In H₂, two electrons share a bond evenly, and correlation, their tendency to avoid each other, cannot push charge towards either end. Now take a model of such a pair: two sites, A and B, with hopping strength $t$ and a repulsion $U=2t$ when both electrons sit on one site. Lower A by an energy $\Delta$ and follow the pair as the bond turns polar.

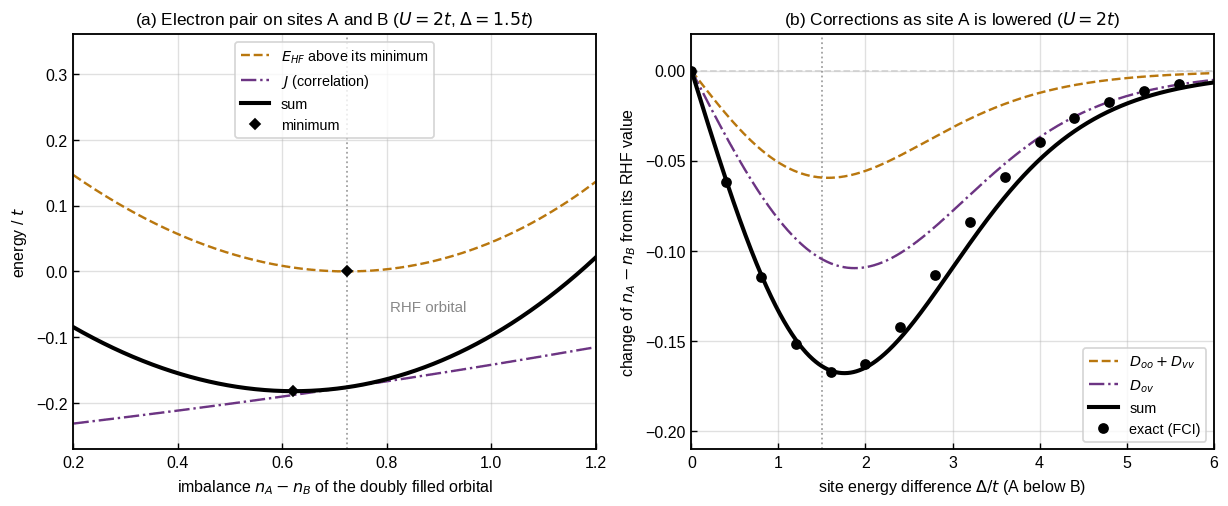

At $\Delta=0$ the model pair behaves like the one in H₂. Its correlation energy in second-order perturbation theory (MP2) is $-U^2/(16t)=-0.25t$, yet every curve in (b) starts at zero. By the dotted line, $\Delta=1.5t$, the pair leans towards A. The purple line in (a) shows that its correlation energy $J$ has become weaker than $-0.25t$, but now correlation does move charge.

It does so in two ways. Part of the pair is excited into the empty orbital, which leans towards B as much as the filled one leans towards A. This gives the orange curve in (b). The filled orbital itself also has a reason to shift: $J$ is lower for more even sharing, so it pulls against the mean-field (RHF) energy $E_{HF}$.

The size of that pull can be read from (a). The purple line rises by about $0.12t$ per unit of imbalance. The orange bowl climbs $0.14t$ over a distance of 0.48 from its minimum, so its curvature is about $2(0.14t)/0.48^2\approx1.2t$. Slope over curvature gives a shift of 0.10 back towards B. Compare this with the gap between the two diamonds, then with the depth of the purple curve at the dotted line in (b).

Keep lowering A and follow the black dots, the exact solution of the model, past their turning point. The pair is settling on A, where the model provides just one orbital: the electrons can avoid each other only if one goes to B, and that costs ever more energy. What carries over from H₂ is a vanishing charge shift, but the reason has changed: there, symmetry cancels it; here, the pair is running out of ways to correlate.